When two semiconductors are mixed, the band gap rarely follows the straight line between the pure compounds. For an alloy with a fraction $x$ of GaSb and $1-x$ of GaAs, the usual description is

$$E(x) = (1-x)\,E_{\mathrm{GaAs}} + x\,E_{\mathrm{GaSb}} - C\,x(1-x),$$

where $E_{\mathrm{GaAs}}$ and $E_{\mathrm{GaSb}}$ are the gaps of the pure compounds and $C$ is the bowing parameter, an energy that measures the sag below the straight line.

The figure comes from a model calculation with interpolated material parameters. The dashed curve obeys the formula above. The solid curves describe the same alloy grown as a thin layer on InP, with its in-plane atomic spacing forced to match the substrate. The resulting strain splits the top of the valence band in two, so there are two gaps.

**(a)** The pure compounds lie outside the plotted range, and you aren't given their gaps. Find $C$ from the dashed curve alone, and estimate its uncertainty.

**(b)** Suppose that only strained layers can be made, and only the yellow transition is measured. Apply the same procedure to the yellow curve. Compare what strain has done to the position of the minimum with what it has done to the apparent bowing. Explain the result using the vertical distance between the yellow and dashed curves.

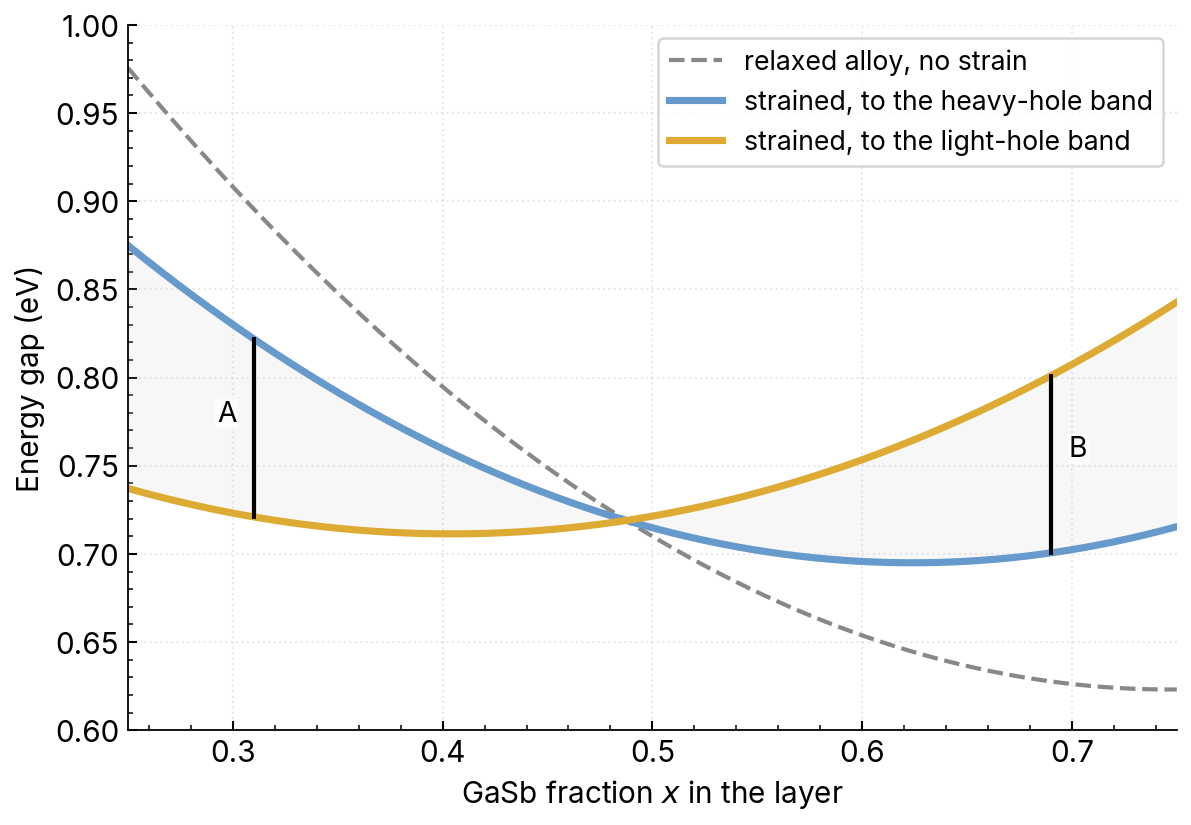

## Solution

**(a) Remove the unknown gaps.** The two pure-compound gaps enter only through a straight line in $x$. A straight line disappears from the combination

$$D = E(x-h) + E(x+h) - 2E(x),$$

which compares a point with its neighbours at equal distances $h$. Only the quadratic term $Cx^2$ survives, giving $D = 2Ch^2$.

The vertical grid lines at 0.3, 0.5 and 0.7 provide a wide, convenient spacing, $h = 0.2$. On the dashed curve they give about 0.908, 0.710 and 0.626 eV:

$$D = 0.908 + 0.626 - 2(0.710) = 0.114\ \text{eV},$$

$$C = \frac{0.114}{2(0.2)^2} = \frac{0.114}{0.08} \approx 1.4\ \text{eV}.$$

If each reading may be off by 0.003 eV, the worst case changes $D$ by 0.012 eV and $C$ by 0.15 eV. The wide spacing matters: halving $h$ would make this uncertainty four times as large.

The same readings also yield the difference between the pure gaps. At $x = 0.5$ the bowing term has zero slope, so the slope of the dashed curve there is $E_{\mathrm{GaSb}} - E_{\mathrm{GaAs}}$. For a parabola, this equals the slope of the chord between the outer two points:

$$\frac{0.626 - 0.908}{0.4} \approx -0.71\ \text{eV}.$$

Two compounds that never appear on the plot have revealed how far apart their gaps are.

**(b) Repeat with strain.** On the same grid lines, the yellow curve gives about 0.723, 0.721 and 0.807 eV:

$$D = 0.723 + 0.807 - 2(0.721) = 0.088\ \text{eV},$$

so the apparent bowing is $0.088/0.08 = 1.1$ eV. It has fallen by roughly a quarter.

Now compare the lowest points of the two curves. The dashed minimum is close to the right edge; the yellow one has moved across to the other side of $x = 0.5$. The alloy formula alone could not put it there. With positive $C$ and the larger gap belonging to GaAs, its minimum must lie to the right of the midpoint.

The vertical distance, yellow minus dashed, shows what strain has added:

| $x$ | Shift (eV) |
|---|---:|
| 0.3 | −0.185 |
| 0.5 | +0.011 |
| 0.7 | +0.181 |

The two successive increases are 0.196 and 0.170 eV, so the shift is close to a straight line. The reason is geometric. The alloy's natural lattice spacing changes linearly with $x$ in this model, while the substrate's stays fixed. The mismatch therefore changes almost linearly too, passing through zero where all three curves meet. To a first approximation, the gap shifts in proportion to that mismatch.

A straight line added to a parabola tilts it without changing its curvature. Here the tilt is

$$\frac{0.181-(-0.185)}{0.4} \approx 0.92\ \text{eV}$$

per unit of $x$. Added to the dashed slope of −0.71 eV at the midpoint, it gives about +0.21 eV. The yellow curve is already climbing there, so its minimum must lie to the left.

The remaining loss of bowing comes from the small departure from a straight line:

$$\frac{0.170 - 0.196}{0.08} \approx -0.33\ \text{eV},$$

which accounts for the drop from 1.4 to 1.1 eV. Two effects can contribute. The material's response to strain changes with composition, and strain mixes the light-hole band with a deeper valence band, adding a shift that grows roughly as strain squared. The yellow curve alone cannot separate them.

For strained layers, then, the curvature still gives a useful first estimate of $C$, while the position of the minimum mainly records the competition between two slopes. Both belong to the alloy: one is the change of its unstrained gap with composition, the other the change of its natural lattice spacing, turned into energy by strain. The substrate mainly sets the composition at which the strain shift passes through zero.

Cost: the run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
